\section*{Two lots, two slurries, four wafers}

\textbf{Student:} I want to compare the tungsten removal rates of slurries A and B. I have two lots of two wafers. Lot 1 gets A, lot 2 gets B, so each slurry polishes two wafers. You want one wafer of each lot on each slurry. That is again two wafers per slurry. Where should any gain in precision come from?

\textbf{Lecturer:} From what the lots do to the difference. Write the removal rate of wafer $j$ in lot $i$ as
\begin{equation}
R_{ij}=\mu_{s(i,j)}+b_i+e_{ij}. \label{eq:model}
\end{equation}
Here $s(i,j)$ is the slurry, A or B, $b_i$ is a shift shared by all wafers of lot $i$, and $e_{ij}$ is the wafer's own deviation, measurement error included. The shifts $b_i$ have mean zero and variance $\sigma_L^2$, and the deviations $e_{ij}$ have mean zero and variance $\sigma_W^2$. All of them are mutually uncorrelated, and the slurries are assigned without regard to their values. We estimate $\delta=\mu_A-\mu_B$ by $D$, the mean rate on A minus the mean rate on B. Work out $D$ for your plan.

\textbf{Student:} Lot 1 is all A and lot 2 is all B, so
\begin{equation}
D_{\mathrm{whole}}=\delta+(b_1-b_2)+\tfrac12\,(e_{11}+e_{12}-e_{21}-e_{22}). \label{eq:dwhole}
\end{equation}

\textbf{Lecturer:} Now put wafer 1 of each lot on A and wafer 2 on B.

\textbf{Student:} Each slurry mean then contains $(b_1+b_2)/2$, and that cancels:
\begin{equation}
D_{\mathrm{split}}=\delta+\tfrac12\,(e_{11}-e_{12}+e_{21}-e_{22}). \label{eq:dsplit}
\end{equation}
Fine, the lot shifts are gone. But you will now assume bell curves to get a variance out of this.

\textbf{Lecturer:} No bell curve is needed. Let six fair, independent coins decide everything: $b_i=\pm\sigma_L$ for the two lots and $e_{ij}=\pm\sigma_W$ for the four wafers. These values have the required means and variances, and there are 64 equally likely outcomes. What can $b_1-b_2$ be?

\textbf{Student:} It is $2\sigma_L$, $0$ or $-2\sigma_L$, with probabilities $1/4$, $1/2$ and $1/4$. Its mean square is $2\sigma_L^2$.

\textbf{Lecturer:} And the wafer term?

\textbf{Student:} Half a sum of four signs times $\sigma_W$. It takes the values $k\sigma_W$ with $k=-2,-1,0,1,2$ and probabilities $1/16$, $4/16$, $6/16$, $4/16$ and $1/16$. The mean square is
\begin{equation}
\sigma_W^2\,\frac{4\cdot1+1\cdot4+0\cdot6+1\cdot4+4\cdot1}{16}=\sigma_W^2 .
\end{equation}
The minus signs sit in different places in the two plans, but reversing the sign of a fair coin leaves its distribution unchanged. So the wafer term has the same distribution in both.

\textbf{Lecturer:} The lot term and the wafer term are independent with mean zero, so their mean squares add:
\begin{equation}
\operatorname{Var}(D_{\mathrm{whole}})=2\sigma_L^2+\sigma_W^2,\qquad
\operatorname{Var}(D_{\mathrm{split}})=\sigma_W^2 . \label{eq:small}
\end{equation}
Both estimators have mean $\delta$. They differ in spread.

\textbf{Student:} Symbols don't impress me. Give me nanometres per second.

\textbf{Lecturer:} Take a model process with assumed standard deviations $\sigma_L=$ 0.2 nm/s between lots and $\sigma_W=$ 0.1 nm/s between wafers of a lot. The standard deviation of $D$ is 0.300 nm/s with whole lots and 0.100 nm/s with split lots. The variance ratio is 9.

\textbf{Student:} A large spread need not lead me to the wrong slurry.

\textbf{Lecturer:} Then let us count wrong decisions. Assume a true advantage of A of $\delta=$ 0.25 nm/s, and choose the slurry with the higher mean rate. In the split plan the worst wafer term is $-2\sigma_W$, and for these values $2\sigma_W<\delta$. So $D_{\mathrm{split}}$ is positive in every one of the 64 outcomes. Now your plan.

\textbf{Student:} If $b_1-b_2$ is $0$ or $2\sigma_L$, I am safe for the same reason. If it is $-2\sigma_L$, I start from $\delta-2\sigma_L=$ −0.150 nm/s. A wafer term of $+\sigma_W$ does not lift that above zero, but $+2\sigma_W$ does. So I choose wrongly unless the wafer term takes its top value:
\begin{equation}
P(D_{\mathrm{whole}}<0)=\frac14\cdot\frac{15}{16}=\frac{15}{64}.
\end{equation}
That is a probability of 0.234, with the same four wafers.

\subsection*{From four wafers to any number}

\textbf{Student:} Two lots of two wafers is a toy. Why should the result carry over?

\textbf{Lecturer:} Take $L$ lots of $2m$ wafers, with $L$ even, and keep model~\eqref{eq:model} with its premises. Either plan puts $Lm$ wafers on each slurry. The wafer deviations therefore contribute $\sigma_W^2/(Lm)$ to the variance of each slurry mean, and $2\sigma_W^2/(Lm)$ to the variance of the difference. What do the lots contribute if you assign them whole?

\textbf{Student:} Each slurry mean averages $L/2$ lot shifts, which gives $\sigma_L^2/(L/2)=2\sigma_L^2/L$. The two slurries use different lots, so the variances add to $4\sigma_L^2/L$.

\textbf{Lecturer:} And if every lot is split evenly, $m$ wafers to each slurry?

\textbf{Student:} Both slurry means contain the same average $(b_1+\dots+b_L)/L$, and it drops out of the difference. So
\begin{equation}
\operatorname{Var}(D_{\mathrm{whole}})=\frac{4\sigma_L^2}{L}+\frac{2\sigma_W^2}{Lm},\qquad
\operatorname{Var}(D_{\mathrm{split}})=\frac{2\sigma_W^2}{Lm}. \label{eq:general}
\end{equation}

\textbf{Lecturer:} Set $L=2$ and $m=1$.

\textbf{Student:} The first becomes $2\sigma_L^2+\sigma_W^2$ and the second $\sigma_W^2$. That is equation~\eqref{eq:small}, term by term.

\textbf{Lecturer:} Divide the two variances in~\eqref{eq:general}:
\begin{equation}
\frac{\operatorname{Var}(D_{\mathrm{whole}})}{\operatorname{Var}(D_{\mathrm{split}})}=1+\frac{2m\,\sigma_L^2}{\sigma_W^2}. \label{eq:ratio}
\end{equation}
The number of lots has cancelled, while the number of wafers per lot has stayed. With the same assumed standard deviations, the small model and a larger plan compare as follows.

\begin{center}
\begin{tabular}{lccc}
Plan & SD, whole (nm/s) & SD, split (nm/s) & Variance ratio\\
\hline
$L=2$, $m=1$ & 0.300 & 0.100 & 9\\
$L=4$, $m=3$ & 0.204 & 0.0408 & 25
\end{tabular}
\end{center}

\textbf{Student:} Then I'll keep whole lots and buy precision with more wafers. Two lots, but as many wafers in each as you like.

\textbf{Lecturer:} Put $L=2$ in~\eqref{eq:general} and let $m$ grow without bound.

\textbf{Student:} The wafer term vanishes and $2\sigma_L^2$ remains. In our model that is a standard deviation of 0.283 nm/s.

\textbf{Lecturer:} The split plan reached 0.100 nm/s with four wafers. More wafers from the same two lots repeat the same two lot shifts.

Letting $m$ grow at $L=2$ changes the standard deviation of $D$ as plotted here for both plans, with $2m$ wafers per lot, $\sigma_L=$ 0.2 nm/s and $\sigma_W=$ 0.1 nm/s. With whole lots it levels off at $\sqrt2\,\sigma_L$, while with split lots it keeps falling.

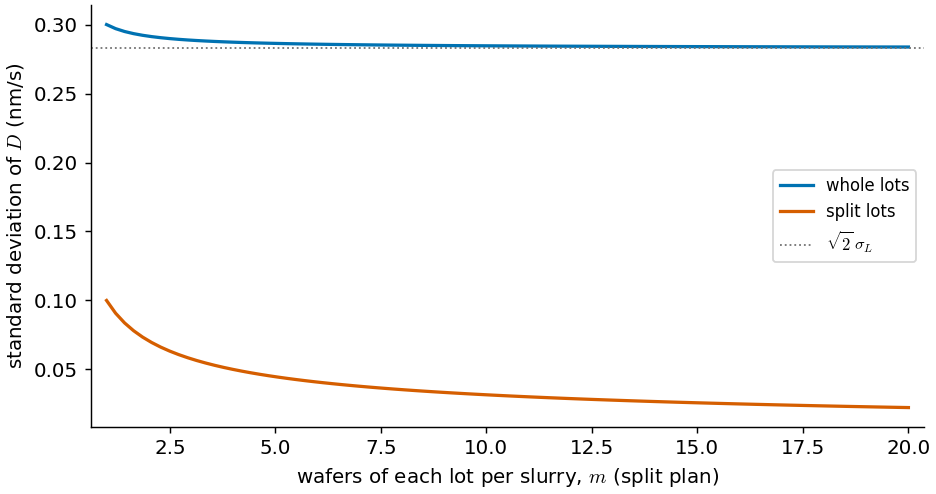

\textbf{Student:} More lots, then.

\textbf{Lecturer:} That works, at a price. Keep the lot size at $2m$ and ask for the number $L'$ of whole lots that matches $L$ split lots. Both variances are inversely proportional to the number of lots, so the ratio~\eqref{eq:ratio} gives
\begin{equation}
L'=L\left(1+\frac{2m\,\sigma_L^2}{\sigma_W^2}\right).
\end{equation}
To match our two split lots of two wafers, you need 18 whole lots of two wafers.

\subsection*{The error bar has to follow the plan}

\textbf{Student:} Suppose I give in and split. I then put the A readings in one column and the B readings in another, and use the usual two-sample formula for the error.

\textbf{Lecturer:} Test it on the small model. The formula estimates $\operatorname{Var}(D)$ by
\begin{equation}
\widehat V=\frac{S_A^2}{2}+\frac{S_B^2}{2},
\end{equation}
where $S_A^2$ and $S_B^2$ are the sample variances of the two readings on each slurry. For two readings, the sample variance is half their squared difference. What is in that difference when the lots are split?

\textbf{Student:} The two A wafers come from different lots, so their difference contains $b_1-b_2$ and two wafer deviations. Its mean square is $2\sigma_L^2+2\sigma_W^2$. Hence $S_A^2$ has mean $\sigma_L^2+\sigma_W^2$, and so has $S_B^2$. The mean of $\widehat V$ is $\sigma_L^2+\sigma_W^2$, but the true variance is $\sigma_W^2$. I have put the lot variance back into my error bar!

\textbf{Lecturer:} In our numbers, the square root of the mean of $\widehat V$ is 0.224 nm/s, against a true standard deviation of 0.100 nm/s. Use the differences within lots instead, $d_i=R_{i1}-R_{i2}$. Their mean is $D_{\mathrm{split}}$, and
\begin{equation}
\widehat V_{\mathrm{pair}}=\frac{(d_1-d_2)^2}{4}
\end{equation}
has mean $4\sigma_W^2/4=\sigma_W^2$, as it should.

\textbf{Student:} And the two-sample formula on my original plan?

\textbf{Lecturer:} There the two A wafers share a lot, so $b_1$ drops out of their difference. The same happens to $b_2$ for slurry B. The mean of $\widehat V$ is $\sigma_W^2$, while the true variance is $2\sigma_L^2+\sigma_W^2$. The formula that overstates the error of the split plan understates the error of yours.

\textbf{Student:} Could a cleverer formula rescue my four readings?

\textbf{Lecturer:} Raise $\mu_A$ by any amount $t$ and lower $b_1$ by the same $t$. Lot 1 is all A, so its readings stay as they were, and lot 2 is untouched. The four readings cannot tell a better slurry from a faster lot.

\subsection*{What if the slurries respond differently to the lots?}

\textbf{Student:} One last objection. You made the lot effect additive. Perhaps A gains more on one lot than on another.

\textbf{Lecturer:} Let the true difference in lot $i$ be $\delta+g_i$, where A gains $g_i/2$ and B loses $g_i/2$. Let the $g_i$ have mean zero and variance $\sigma_G^2$, uncorrelated with one another and with all $b_i$ and $e_{ij}$. Begin with the split plan.

\textbf{Student:} $D$ now contains the average of the $L$ values $g_i$, which adds $\sigma_G^2/L$. So splitting no longer removes everything that varies from lot to lot.

\textbf{Lecturer:} Correct. With whole lots, a lot on A carries $b_i+g_i/2$ and a lot on B carries $b_i-g_i/2$. Either has variance $\sigma_L^2+\sigma_G^2/4$, which takes the place of $\sigma_L^2$ in~\eqref{eq:general}. The added term is $4(\sigma_G^2/4)/L=\sigma_G^2/L$.

\textbf{Student:} The same addition in both plans. Then the difference of the variances is unchanged:
\begin{equation}
\operatorname{Var}(D_{\mathrm{whole}})-\operatorname{Var}(D_{\mathrm{split}})=\frac{4\sigma_L^2}{L}.
\end{equation}

\textbf{Lecturer:} The ratio does change. Adding the same positive amount to both variances brings their ratio closer to 1, so~\eqref{eq:ratio} needs the additive model. The saving of $4\sigma_L^2/L$ survives this interaction.

\textbf{Student:} So for my four wafers the saving is $2\sigma_L^2$, and all it takes is moving one wafer of each lot to the other slurry.